\section*{Steady-state surface loading by the primary species: solution key}

\subsection*{Data and conventions}

A beam of 1~keV Cs$^+$ ions falls uniformly on a flat, semi-infinite model target that stands for germanium and contains no caesium at time $t=0$. The current per unit area of target is $j=0.5$~A/m$^2$. The ion flux is $J=j/e$, with $e$ the elementary charge, and the fluence is $\Phi=Jt$.

The subscript $p$ denotes the primary species (Cs) and $m$ the matrix (Ge). A constant fraction $f>0$ of the incident ions is retained, meaning that these ions come to rest in the target; the others are reflected. The partial yields $Y_p$ and $Y_m$ count sputtered atoms per incident ion, summed over all charge states. The later removal of a retained atom is counted in $Y_p$ and does not reduce $f$.

The atomic fractions in the region from which atoms are sputtered are $c_p$ and $c_m$, with $c_p+c_m=1$. The relative sputtering probability $r$ is the probability of ejecting a given primary atom of that region divided by the probability of ejecting a given matrix atom, so that
\begin{equation}
\frac{Y_p}{Y_m}=r\,\frac{c_p}{c_m}.
\label{eq:r}
\end{equation}

The following parameters are assumed: retained fraction $f=0.9$, yield of the caesium-free matrix $Y_0=2.5$, relative sputtering probability $r=1.5$, atomic density $n=40$~nm$^{-3}$, and thickness of the mixed surface layer $d=2.5$~nm. The energy and direction of the beam enter through these parameters. All numerical results belong to the model and are not measured properties of germanium.

\subsection*{Problem 1. The one-layer model}

\emph{Set up a model with a single composition variable and derive its equation of motion.}

\textbf{Solution.} The model has four premises.
\begin{enumerate}
\item A uniformly mixed layer of thickness $d$ moves with the surface and lies on pure matrix. It has $N=nd$ sites per unit area, each filled by one atom, and both species occupy the same volume. Its composition is $c_p=\theta$, $c_m=1-\theta$.
\item Every retained ion stops in this layer, every sputtered atom comes from it, and caesium leaves the target by sputtering alone.
\item The ejection probability of an atom does not depend on the composition of the layer.
\item The parameters satisfy $Y_0>f$ and $rY_0>f$.
\end{enumerate}
By premise 3 each partial yield is proportional to the fraction of its species. The value $Y_m=Y_0$ at $\theta=0$ and Eq.~\eqref{eq:r} fix the two coefficients:
\begin{equation}
Y_m=Y_0(1-\theta),\qquad Y_p=rY_0\theta .
\label{eq:yields}
\end{equation}

Per incident ion the layer gains $f$ atoms from the beam and loses $Y_m+Y_p$ atoms to the vacuum. To keep its sites filled, its lower boundary advances into the substrate and takes in
\begin{equation}
w=Y_m+Y_p-f=Y_0-f+(r-1)Y_0\theta
\label{eq:w}
\end{equation}
atoms per ion. As long as $w>0$, the atoms that cross this boundary come from the substrate and are all matrix atoms. The balances of the two species are then
\begin{equation}
N\frac{d\theta}{d\Phi}=f-rY_0\theta ,
\label{eq:ode}
\end{equation}
\begin{equation}
N\frac{d(1-\theta)}{d\Phi}=w-Y_0(1-\theta).
\label{eq:matrix}
\end{equation}
With Eq.~\eqref{eq:w}, the right-hand side of Eq.~\eqref{eq:matrix} equals $rY_0\theta-f$. The second balance therefore repeats the first, and Eq.~\eqref{eq:ode} with $\theta(0)=0$ determines the composition.

\subsection*{Problem 2. Solution in closed form}

\emph{Find $\theta(\Phi)$, the steady surface ratio in terms of the steady matrix yield, and the eroded depth.}

\textbf{Solution.} Equation~\eqref{eq:ode} is linear with constant coefficients, and its solution is
\begin{equation}
\theta(\Phi)=\theta_\infty\left(1-e^{-\Phi/\Phi_0}\right),\qquad
\theta_\infty=\frac{f}{rY_0},\qquad
\Phi_0=\frac{N}{rY_0}.
\label{eq:theta}
\end{equation}
Premise 4 gives $\theta_\infty<1$. Inserting $\theta_\infty$ in Eq.~\eqref{eq:yields} gives the steady yields
\begin{equation}
Y_p^\infty=f,\qquad Y_m^\infty=Y_0-\frac{f}{r}.
\label{eq:steadyY}
\end{equation}

The condition $w>0$ must now be verified. The quantity $w$ is linear in $\theta$, and $\theta$ rises monotonically from $0$ towards $\theta_\infty$. At the two ends $w$ takes the values $Y_0-f$ and $Y_0-f/r$. Both are positive by premise 4, so $w$ is positive at every fluence.

The steady surface ratio follows from Eqs.~\eqref{eq:theta} and \eqref{eq:steadyY}:
\begin{equation}
\left(\frac{c_p}{c_m}\right)_{\!\infty}
=\frac{\theta_\infty}{1-\theta_\infty}
=\frac{f}{rY_0-f}
=\frac{f}{rY_m^\infty}.
\label{eq:ratio}
\end{equation}
The yield in the last denominator is that of the loaded surface. Putting $Y_0$ in its place gives $f/(rY_0)$, which is the atomic fraction $\theta_\infty$ and is smaller than the ratio by the factor $1-\theta_\infty$. The number of sites $N$ sets the fluence scale $\Phi_0$ and is absent from the steady ratio.

As $rY_0$ decreases towards $f$, the steady matrix yield tends to zero and the ratio diverges. For $rY_0\le f$, Eq.~\eqref{eq:yields} gives $Y_p<f$ at every $\theta<1$. Sputtering then cannot balance the retained beam at any composition that leaves matrix atoms in the layer.

The surface recedes by $dz=w\,d\Phi/n$. Inserting Eq.~\eqref{eq:theta} in Eq.~\eqref{eq:w} gives
\begin{equation}
w(\Phi)=Y_m^\infty-f\left(1-\frac1r\right)e^{-\Phi/\Phi_0},
\end{equation}
and integration from zero fluence gives the eroded depth
\begin{equation}
z(\Phi)=\frac1n\left[Y_m^\infty\Phi-f\left(1-\frac1r\right)\Phi_0\left(1-e^{-\Phi/\Phi_0}\right)\right].
\label{eq:depth}
\end{equation}
At large fluence the erosion rate $dz/dt$ tends to $v=JY_m^\infty/n$.

\subsection*{Problem 3. Numbers}

\emph{Evaluate the steady state. Find the fluence, time and depth at which $\theta$ falls short of $\theta_\infty$ by the fraction $\varepsilon=0.01$. Repeat the steady-state calculation for other values of $Y_0$.}

\textbf{Solution.} The ion flux is $J=3.12$~nm$^{-2}$\,s$^{-1}$, and the layer has $N=100$ sites per nm$^2$. Premise 4 holds, since $Y_0=2.5$ and $rY_0=3.75$ both exceed $f=0.9$. Equations~\eqref{eq:theta} and \eqref{eq:steadyY} give
\begin{equation}
\theta_\infty=0.240,\qquad Y_m^\infty=1.90.
\end{equation}
The two ends of Eq.~\eqref{eq:ratio}, evaluated separately, are
\begin{equation}
\frac{\theta_\infty}{1-\theta_\infty}=0.316,\qquad
\frac{f}{rY_m^\infty}=0.316.
\end{equation}
The layer holds $N\theta_\infty=24$ caesium atoms per nm$^2$, and the surface recedes at $v=0.148$~nm/s.

The fluence scale is $\Phi_0=26.7$~nm$^{-2}$, which the beam delivers in 8.54~s. The condition $\theta=(1-\varepsilon)\theta_\infty$ gives
\begin{equation}
\Phi_\varepsilon=\Phi_0\ln\frac1\varepsilon=123\ \mathrm{nm}^{-2}.
\end{equation}
This fluence is reached after 39.4~s, and by Eq.~\eqref{eq:depth} the eroded depth is then 5.64~nm.

The table adds three further assumed values of $Y_0$ at the same $f$ and $r$. Each of them satisfies premise 4.
\begin{center}
\begin{tabular}{cccc}
\hline
$Y_0$ & $Y_m^\infty$ & $\theta_\infty$ & $(c_p/c_m)_\infty$\\
\hline
1.0 & 0.40 & 0.600 & 1.50\\
1.5 & 0.90 & 0.400 & 0.667\\
2.5 & 1.90 & 0.240 & 0.316\\
5.0 & 4.40 & 0.120 & 0.136\\
\hline
\end{tabular}
\end{center}
Lowering $Y_0$ by a factor of 5.0, from the last row to the first, raises the surface ratio by a factor of 11. The second factor is the larger because the added caesium dilutes the matrix, so that $Y_m^\infty=Y_0(1-\theta_\infty)$ falls by a larger factor than $Y_0$ does.

The steady surface ratio $f/(rY_m^\infty)$ is compared in the figure with the atomic fraction $\theta_\infty=f/(rY_0)$, both plotted against $Y_0$ at $f=0.9$ and $r=1.5$, with points for the ratios in the table. On the logarithmic axes $\theta_\infty$ is a straight line of slope $-1$, which the ratio approaches at high yield, where the loading is small. At low yield the ratio rises more steeply, and at $Y_0=1.0$ it exceeds $\theta_\infty$ by a factor of 2.5.

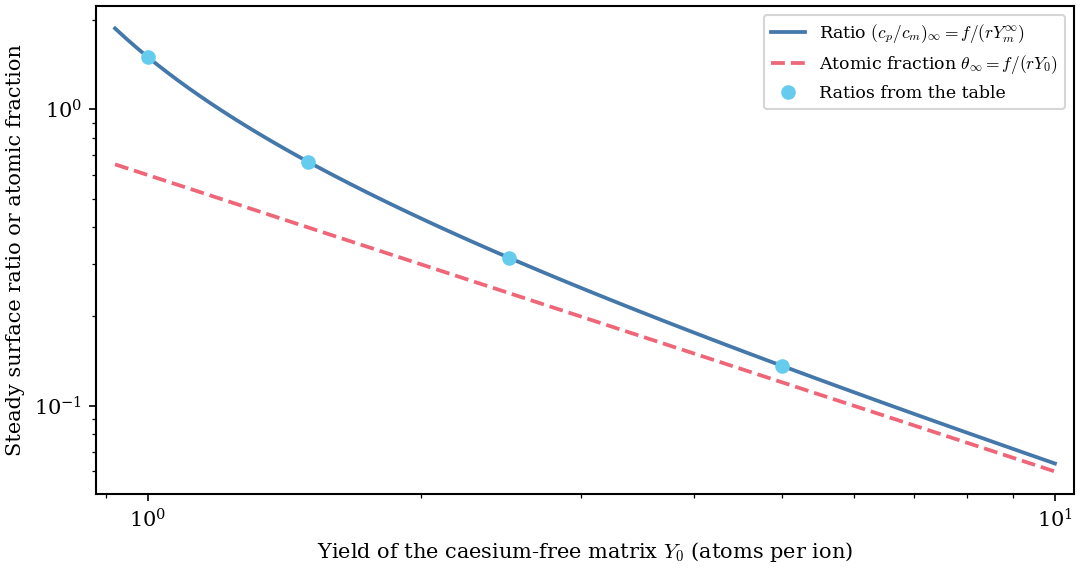

\subsection*{Problem 4. The general statement}

\emph{Derive the steady surface ratio without assuming a uniform layer or a yield law, and compare it with the model.}

\textbf{Solution.} Let $x$ be the depth below the moving surface and $n_p(x)$ the number density of the primary species. Three premises are needed: the altered region has a finite depth, below which lies pure matrix of density $n$; the primary species leaves by sputtering alone; and a steady state exists in which the profiles are stationary relative to the surface and $Y_m>0$.

The amount of primary species per unit area is $Q=\int_0^\infty n_p\,dx$. Mixing and diffusion move atoms within the target and leave $Q$ unchanged. Conservation of atoms therefore gives
\begin{equation}
\frac{dQ}{d\Phi}=f-Y_p .
\label{eq:balance}
\end{equation}
In the steady state $Q$ is constant, so $Y_p=f$. Equation~\eqref{eq:r} then gives
\begin{equation}
\boxed{\;\frac{c_p}{c_m}=\frac{f}{rY_m}\;},\qquad
c_p=\frac{f}{f+rY_m}.
\label{eq:general}
\end{equation}
Here $Y_m$ and $r$ are the values at the steady, loaded surface, and both may depend on composition.

The matrix has its own balance. Matrix atoms cross a plane that follows the surface below the altered region at the rate $nv$ per unit area, and they leave the surface at the rate $JY_m$. The amount between the plane and the surface is constant, so
\begin{equation}
Y_m=\frac{nv}{J},\qquad \frac{c_p}{c_m}=\frac{fJ}{rnv}.
\end{equation}
The yield required in Eq.~\eqref{eq:general} is thus the one defined by the steady erosion rate.

At fixed $f$ and $r$ the surface ratio is inversely proportional to $Y_m$: a low matrix yield gives a high loading. The derivation makes no use of the chemical identity of the projectile, so under the same premises it holds for oxygen as well as caesium. For an ion that carries $\nu$ atoms, with $\nu=2$ for O$_2^+$, the source term in Eq.~\eqref{eq:balance} is $\nu f$, and $\nu f$ replaces $f$ in Eq.~\eqref{eq:general}.

The one-layer model is the case $Q=N\theta$, $Y_p=rY_0\theta$, in which Eq.~\eqref{eq:balance} becomes Eq.~\eqref{eq:ode} and Eq.~\eqref{eq:general} becomes Eq.~\eqref{eq:ratio}. The general argument presupposes a steady state and relates its properties to one another. The model also supplies the value of $Y_m$, the condition $rY_0>f$ for that state to exist, and the fluence needed to approach it.

\subsection*{Problem 5. Two changes to the model}

\emph{Test Eq.~\eqref{eq:general} when (a) the ejection probabilities depend on composition and (b) part of the beam stops below the emitting layer.}

\textbf{Solution (a).} Divide both yields in Eq.~\eqref{eq:yields} by $1+\kappa\theta$, with an assumed $\kappa=0.5$. This leaves $r$ unchanged. The steady condition $Y_p=f$ reads $rY_0\theta=f(1+\kappa\theta)$. For $rY_0>(1+\kappa)f$ it has a solution with $\theta<1$:
\begin{equation}
\theta=\frac{f}{rY_0-\kappa f},\qquad
Y_m=\frac{Y_0(1-\theta)}{1+\kappa\theta}=Y_0-\frac{(1+\kappa)f}{r}.
\end{equation}
Hence
\begin{equation}
\frac{\theta}{1-\theta}=\frac{f}{rY_0-(1+\kappa)f}=\frac{f}{rY_m}.
\end{equation}
The values are $\theta=0.273$, $Y_m=1.60$ and $c_p/c_m=0.375$. The yield is lower and the loading higher than in Problem 3, and Eq.~\eqref{eq:general} still connects them.

\textbf{Solution (b).} Take an emitting layer 1 above a buried layer 2, with $N_1$ and $N_2$ sites per unit area and caesium fractions $\theta_1$ and $\theta_2$. The yields are those of Eq.~\eqref{eq:yields} with $\theta=\theta_1$. A share $b$ of the retained ions stops in layer 2 and the rest in layer 1. Atoms pass between the layers by the net flow that keeps the sites filled, which carries
\begin{equation}
u=Y_m+Y_p-(1-b)f
\end{equation}
atoms per ion from layer 2 to layer 1. The substrate supplies $w=u-bf$ matrix atoms per ion to layer 2. For $w>0$ the caesium balances are
\begin{equation}
N_1\frac{d\theta_1}{d\Phi}=(1-b)f+u\theta_2-rY_0\theta_1,\qquad
N_2\frac{d\theta_2}{d\Phi}=bf-u\theta_2 .
\label{eq:two}
\end{equation}
Their sum is Eq.~\eqref{eq:balance} with $Q=N_1\theta_1+N_2\theta_2$. In the steady state the sum gives $\theta_1=f/(rY_0)$, so that $Y_m=Y_0-f/r$, $w=Y_m>0$ and $u=Y_m+bf$. The second balance gives $\theta_2=bf/(Y_m+bf)$. The two ratios are
\begin{equation}
\frac{\theta_1}{1-\theta_1}=\frac{f}{rY_m},\qquad
\frac{\theta_2}{1-\theta_2}=\frac{bf}{Y_m}.
\end{equation}

Linearising Eq.~\eqref{eq:two} about this state, with $du/d\theta_1=(r-1)Y_0$, gives a Jacobian matrix $M$ with
\begin{equation}
\operatorname{tr}M=-\frac{Y_0\left[\theta_2+r(1-\theta_2)\right]}{N_1}-\frac{u}{N_2}<0,\qquad
\det M=\frac{rY_0u}{N_1N_2}>0 .
\end{equation}
Both eigenvalues therefore have negative real parts, and the steady state is stable against small disturbances.

For an assumed $b=0.8$ the buried ratio is 0.379, while the surface ratio keeps the value 0.316 of Problem 3. For $b=1$ the buried ratio is $f/Y_m=0.474$, which is $r$ times the surface ratio. The stopping depth thus changes the buried composition, whereas the emitting layer has $c_p/c_m=f/(rY_m)$ for every $b$, $N_1$ and $N_2$.